\section*{How a dilute Shiba chain responds to its parameters}

\textbf{Student.} Suppose a chain of Fe adatoms on 2H-NbSe$_2$ carries Majorana end modes. If I change the exchange coupling, the twist of the spins, the spacing or the gap, does the topological range grow or shrink, and by how much?

\textbf{Lecturer.} We answer that for a model of that kind: classical spins on a two-dimensional $s$-wave superconductor with a parabolic band, a uniform gap $\Delta$ and no potential scattering. All parameters will be assumed, so the numbers belong to the model and not to those materials. Spins of length $S$ sit on a line at spacing $d$ and point along imposed unit vectors $\mathbf n_j$. In the basis $(\psi_\uparrow,\psi_\downarrow,\psi_\downarrow^\dagger,-\psi_\uparrow^\dagger)$, with Pauli matrices $\tau$ for particle and hole and $\sigma$ for spin,
\begin{equation}
H=\varepsilon_q\tau_z+\Delta\tau_x-JS\sum_j \mathbf n_j\cdot\boldsymbol\sigma\,\delta(\mathbf r-\mathbf r_j),
\qquad \varepsilon_q=\frac{\hbar^2(q^2-k_F^2)}{2m}.
\end{equation}
The density of states per spin is $\nu=m/2\pi\hbar^2$, and the dimensionless exchange coupling is $a=\pi\nu JS$.

\subsection*{The effective chain}

\textbf{Student.} That Hamiltonian has no hopping term between adatoms. Where does a Kitaev chain come from?

\textbf{Lecturer.} From propagation through the host. For $|E|<\Delta$ put $\Omega=\sqrt{\Delta^2-E^2}$. The Green function of the two-dimensional Helmholtz equation gives
\begin{equation}\label{eq:helm}
\int\frac{d^2q}{(2\pi)^2}\frac{e^{i\mathbf q\cdot\mathbf r}}{\varepsilon_q-i\Omega}=i\pi\nu\,g(r),\qquad g(r)=H_0^{(1)}(k_+r),
\end{equation}
where $H_0^{(1)}$ is the Hankel function, $k_+^2=k_F^2+2im\Omega/\hbar^2$ and $\operatorname{Im}k_+>0$. The clean propagator is $-(E+\varepsilon_q\tau_z+\Delta\tau_x)/(\varepsilon_q^2+\Omega^2)$, so the real and imaginary parts of Eq.~\eqref{eq:helm} supply its Fourier transform:
\begin{equation}
G(r,E)=-\pi\nu\left[\frac{E+\Delta\tau_x}{\Omega}\operatorname{Re}g(r)-\tau_z\operatorname{Im}g(r)\right].
\end{equation}
At $r=0$ we take the energy integral symmetric about the Fermi level, which sets $g(0)=1$. Between adatoms we take $k_Fr\gg1$, $k_F\xi\gg1$ and $|E|\ll\Delta$, with $\xi=\hbar v_F/\Delta$ and $v_F=\hbar k_F/m$. Then $k_+\simeq k_F+i/\xi$, and we use the asymptotic form
\begin{equation}\label{eq:g}
g(r)=\sqrt{\frac{2}{\pi k_Fr}}\;e^{-r/\xi}\,e^{i(k_Fr-\pi/4)} .
\end{equation}
A bound state obeys $\psi(\mathbf r_j)=-JS\sum_lG(r_{jl},E)\,\mathbf n_l\cdot\boldsymbol\sigma\,\psi(\mathbf r_l)$, with $r_{jl}=|j-l|d$. In terms of $\chi_j=\mathbf n_j\cdot\boldsymbol\sigma\,\psi(\mathbf r_j)$,
\begin{equation}\label{eq:bound}
\mathbf n_j\cdot\boldsymbol\sigma\,\chi_j=a\sum_l\left[\frac{E+\Delta\tau_x}{\Omega}\operatorname{Re}g(r_{jl})-\tau_z\operatorname{Im}g(r_{jl})\right]\chi_l .
\end{equation}

\textbf{Student.} That has four components per site and is nonlinear in $E$. A Kitaev chain has two and is linear.

\textbf{Lecturer.} Start with one adatom. The state $|+,\uparrow\rangle$, with $\tau_x=1$ and spin along $\mathbf n$, solves Eq.~\eqref{eq:bound} if $a(E+\Delta)=\Omega$, that is at
\begin{equation}
E_0=\Delta\frac{1-a^2}{1+a^2}\simeq\Delta(1-a).
\end{equation}
Its partner $|-,\downarrow\rangle$ lies at $-E_0$. Now take $a$ near 1 and a dilute chain, and keep first order in $E/\Delta$, $1-a$ and the intersite $g$:
\begin{equation}
E\chi_j=\Delta(\mathbf n_j\cdot\boldsymbol\sigma-a\tau_x)\chi_j-\Delta\sum_{l\ne j}\left[\tau_x\operatorname{Re}g(r_{jl})-\tau_z\operatorname{Im}g(r_{jl})\right]\chi_l .
\end{equation}
The other two states of each site have diagonal elements $\pm\Delta(1+a)$, so they affect the low levels at second order. Insert $\chi_j=u_j|+,\uparrow_j\rangle-v_j|-,\downarrow_j\rangle$, with $\langle+|\tau_z|-\rangle=1$. The amplitudes $(u_j,v_j)$ obey the Bogoliubov equations of a spinless chain with on-site energy, hopping and pairing
\begin{equation}\label{eq:kitaev}
\begin{aligned}
h_{jj}&=\Delta(1-a),\\
h_{jl}&=-\Delta\operatorname{Re}g(r_{jl})\,\langle\uparrow_j|\uparrow_l\rangle,\\
\Delta_{jl}&=-\Delta\operatorname{Im}g(r_{jl})\,\langle\uparrow_j|\downarrow_l\rangle .
\end{aligned}
\end{equation}

\textbf{Student.} For parallel spins the pairing vanishes.

\textbf{Lecturer.} So we impose a planar spiral, $\mathbf n_j=(\cos2j\theta,\sin2j\theta,0)$, with spinors $(e^{-ij\theta},\pm e^{ij\theta})/\sqrt2$ for $\uparrow_j$ and $\downarrow_j$. The two overlaps in Eq.~\eqref{eq:kitaev} are $\cos(j-l)\theta$ and $i\sin(j-l)\theta$. Write $g_n=g(nd)$. For waves $e^{ikj}$ the energies are $\pm\sqrt{h(k)^2+p(k)^2}$, where
\begin{equation}\label{eq:bands}
\begin{aligned}
h(k)&=\Delta\left[1-a-\operatorname{Re}W(k)\right],\qquad W(k)=2\sum_{n\ge1}g_n\cos n\theta\cos nk,\\
p(k)&=-2\Delta\sum_{n\ge1}\operatorname{Im}g_n\,\sin n\theta\sin nk .
\end{aligned}
\end{equation}
Since $p$ vanishes at $k=0$ and $k=\pi$, the gap closes there when $a$ equals $a_0=1-\operatorname{Re}W(0)$ or $a_\pi=1-\operatorname{Re}W(\pi)$. For a gapped chain, Kitaev's criterion gives an odd number of Majorana modes at each end when $h(0)h(\pi)<0$, that is, when $a$ lies between $a_0$ and $a_\pi$. Call that interval the window. Its signed width is
\begin{equation}\label{eq:w}
w=a_\pi-a_0=4\sum_{n\ \mathrm{odd}}\operatorname{Re}g_n\cos n\theta .
\end{equation}
We predict each effect from the first term,
\begin{equation}\label{eq:w1}
w_1=4\sqrt{\frac{2}{\pi k_Fd}}\;e^{-d/\xi}\cos\varphi\,\cos\theta,\qquad\varphi=k_Fd-\frac\pi4,
\end{equation}
and then calculate the sum.

For the reference chain assume $\Delta=1$~meV, $k_F=5$~nm$^{-1}$, $\xi=10$~nm, $d=5$~nm, $\theta=20^\circ$ and $a=1$. Then $k_Fd=25$, $|g_1|=0.0968$ and $\varphi=-0.918$ modulo $2\pi$. The widths are $w_1=0.221$ and $w=0.238$. Each change below starts from this chain.

\subsection*{Changing the exchange coupling}

\textbf{Student.} Exchange creates the Shiba states, so more exchange should make the phase safer.

\textbf{Lecturer.} In Eq.~\eqref{eq:kitaev} the coupling $a$ enters the on-site energy and neither hopping nor pairing. Raising it by $\delta a$ lowers all of $h(k)$ by $\Delta\,\delta a$. Here $h(\pi)$ is positive, so it moves toward zero, and the phase ends when it gets there. First neighbours put the edges at $1\pm w_1/2$, which allows a change of $0.110$ either way.

\textbf{Student.} Then raising and lowering are equally dangerous.

\textbf{Lecturer.} Second neighbours break that symmetry. They contribute equally at $k=0$ and $k=\pi$, and shift both edges down by $2\operatorname{Re}g_2\cos2\theta=0.0316$. I predict that the phase ends after a rise of $0.0789$ or a fall of $0.142$. The sums give $a_0=0.848$ and $a_\pi=1.086$, so a rise of $0.0855$ or a fall of $0.152$. Raising $a$ ends the phase sooner.

Diagonalising Eq.~\eqref{eq:kitaev} for an open chain of 24 sites shows the same transition. At $a=1$ the lowest level lies at $0$~meV, far below the next at $0.0410$~meV: it is the pair of end modes. At $a=1.15$, beyond the upper edge, the lowest level is at $0.0648$~meV.

\subsection*{Twisting the spins further}

\textbf{Student.} Raise $\theta$ to $25^\circ$. The twist produces the pairing, so this time there should be a gain.

\textbf{Lecturer.} A gain and a loss, because first-neighbour pairing goes as $\sin\theta$ and hopping as $\cos\theta$. Measure the pairing by $E_*=|p(k_*)|$, the excitation energy at the point $k_*$ where $h$ changes sign; it is an upper bound on the gap of the chain. With first neighbours and $a=1$ we have $k_*=\pi/2$ and $E_*=2\Delta|\operatorname{Im}g_1|\sin\theta$. So $E_*$ should rise by $23.6\%$, while the window should narrow by $3.6\%$.

Equation~\eqref{eq:bands} takes $E_*$ from $0.0433$ to $0.0529$~meV, a rise of $22.0\%$. Equation~\eqref{eq:w} narrows the window by $7.2\%$.

\textbf{Student.} Your estimate for the window is off by about a factor of two.

\textbf{Lecturer.} The third neighbour carries $\cos3\theta$, which drops from $0.500$ to $0.259$. Keeping that term as well predicts a narrowing of $6.5\%$, which removes most of the discrepancy.

\subsection*{Stretching the chain}

\textbf{Student.} Increase $d$ by $0.2\%$ at fixed $k_F$, $\xi$ and $\theta$. The envelope $e^{-d/\xi}/\sqrt d$ falls, so the window must narrow, by $0.20\%$.

\textbf{Lecturer.} You have left out the phase. Differentiate all of Eq.~\eqref{eq:w1}:
\begin{equation}
\frac{\partial\ln|w_1|}{\partial\ln d}=-\frac12-\frac d\xi-k_Fd\,\tan\varphi .
\end{equation}
Your two terms add up to $-1$. The third is $32.7$, positive because $\tan\varphi$ is negative, and it outweighs them. I predict that the window widens, by $6.3\%$. The sum gives $6.3\%$.

\textbf{Student.} Then the sign depends on where $k_Fd$ falls within its period.

\textbf{Lecturer.} It does, and the same phase can close the window. Under compression $\varphi$ moves toward $-\pi/2$, where $w_1$ vanishes. That takes a compression of $2.6\%$. The sum in Eq.~\eqref{eq:w} vanishes at a compression of $2.1\%$. There $a_0=a_\pi$, and no value of $a$ makes $h(0)h(\pi)$ negative.

\subsection*{Halving the gap of the host}

\textbf{Student.} Halve $\Delta$ and keep the band, $J$ and $S$ fixed. Every term of Eq.~\eqref{eq:kitaev} has a factor $\Delta$, so all energies halve and the window stays as it is.

\textbf{Lecturer.} The gap also sits in $\xi=\hbar v_F/\Delta$, which doubles. In terms of the original $\xi$, each $g_n$ gains a factor $e^{nd/2\xi}$. First neighbours therefore predict a window wider by $28.4\%$. The sum gives $38.7\%$, because distant neighbours gain more: the share of $w$ carried by terms beyond the first rises from $7.2\%$ to $14.1\%$.

The energy difference $h(\pi)-h(0)=\Delta w$ does fall, but by less than half, from $0.238$ to $0.165$~meV. The chain tolerates a wider range of $a$ on a smaller energy scale.

\subsection*{Replacing the sheet by a bulk host}

\textbf{Student.} How much of this rests on the $1/\sqrt r$ decay? Put the chain inside a three-dimensional host with the same $a$, $\Delta$, $k_F$ and $\xi$.

\textbf{Lecturer.} Then $\nu=mk_F/2\pi^2\hbar^2$, and the three-dimensional version of Eq.~\eqref{eq:helm} gives $g(r)=e^{ik_+r}/(ik_Fr)$. The projection is unchanged, so with $r=r_{jl}$
\begin{equation}
\begin{aligned}
h_{jl}&=-\Delta\frac{\sin k_Fr}{k_Fr}\,e^{-r/\xi}\langle\uparrow_j|\uparrow_l\rangle,\\
\Delta_{jl}&=\Delta\frac{\cos k_Fr}{k_Fr}\,e^{-r/\xi}\langle\uparrow_j|\downarrow_l\rangle .
\end{aligned}
\end{equation}
At fixed $d/\xi$, the scale of the band width drops from $\Delta/\sqrt{k_Fd}$ to $\Delta/(k_Fd)$. The phase also shifts by $\pi/4$, so that
\begin{equation}
\frac{w_1^{\mathrm{3D}}}{w_1}=\sqrt{\frac{\pi}{2k_Fd}}\;\frac{\sin k_Fd}{\cos\varphi}.
\end{equation}
The envelope factor is $0.251$ and the phase factor is $-0.218$. I predict a ratio of $-0.0546$: a much narrower window, with its edges interchanged. The sums give a ratio of $-0.0565$.

\subsection*{Testing the projection}

\textbf{Student.} All of that is first order in $g$, yet for the reference chain $|W(0)|=0.260$. Could higher orders reverse your signs?

\textbf{Lecturer.} We can locate the edges without projecting, because they lie at $E=0$, where Eq.~\eqref{eq:bound} needs no expansion in energy. Put $\chi_j=e^{ikj}e^{-ij\theta\sigma_z}\chi$, which turns $\mathbf n_j\cdot\boldsymbol\sigma$ into $\sigma_x$. At $k=0$ or $\pi$ the terms odd in $\theta$ cancel between left and right neighbours, leaving
\begin{equation}
\sigma_x\chi=a\left[(1+\operatorname{Re}W)\tau_x-\operatorname{Im}W\,\tau_z\right]\chi .
\end{equation}
The bracket commutes with $\sigma_x$ and has eigenvalues $\pm|1+W|$. The unprojected edges are therefore
\begin{equation}\label{eq:full}
\tilde a_k=\frac{1}{|1+W(k)|},\qquad k=0,\ \pi,
\end{equation}
and their first-order expansion is our $1-\operatorname{Re}W(k)$. For the reference chain they are $0.854$ and $1.086$, a width of $0.233$ against the projected $0.238$. For the four changes that move the edges, the relative change of the magnitude of the width is, in percent:

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & First neighbours & Sum, Eq.~\eqref{eq:w} & Unprojected, Eq.~\eqref{eq:full}\\
\hline
$\theta$ raised to $25^\circ$ & $-3.6$ & $-7.2$ & $-7.5$\\
$d$ raised by $0.2\%$ & $6.3$ & $6.3$ & $4.9$\\
$\Delta$ halved & $28.4$ & $38.7$ & $31.5$\\
Bulk host & $-94.5$ & $-94.4$ & $-94.7$\\
\hline
\end{tabular}
\end{center}

The difference between the last two columns is the error of the projection for this chain. In each row the sign predicted from first neighbours survives both the sum over distant neighbours and the removal of the projection.

The width passes through zero each time the spacing grows by about $\pi/k_F=0.628$ nm: the window closes there and reopens with its edges interchanged. The plot shows the first-neighbour $w_1$, the full sum $w$ and the unprojected $\tilde a_\pi-\tilde a_0$ against $d$, at fixed $k_F=5$ nm$^{-1}$, $\xi=10$ nm and $\theta=20^\circ$. The reference chain at $d=5$ nm sits on the rising flank of all three curves, which is why a slight stretch widens its window and a small compression closes it.

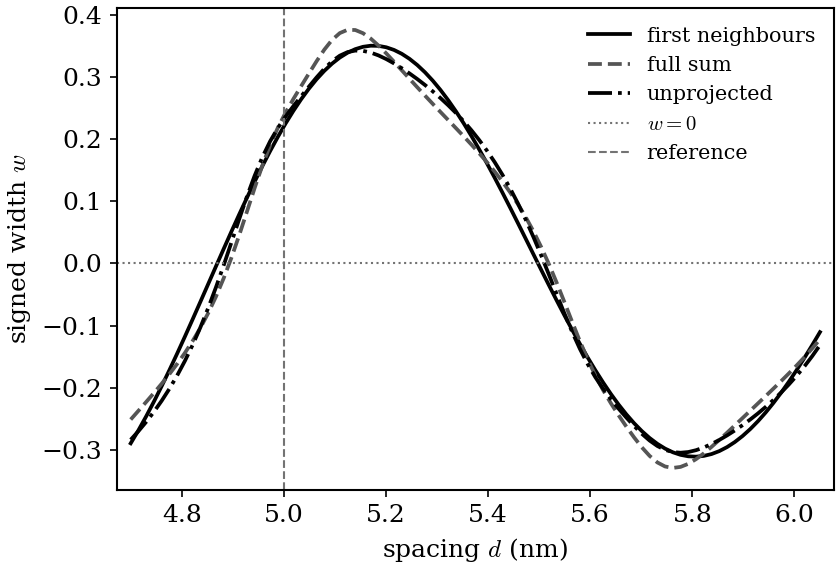

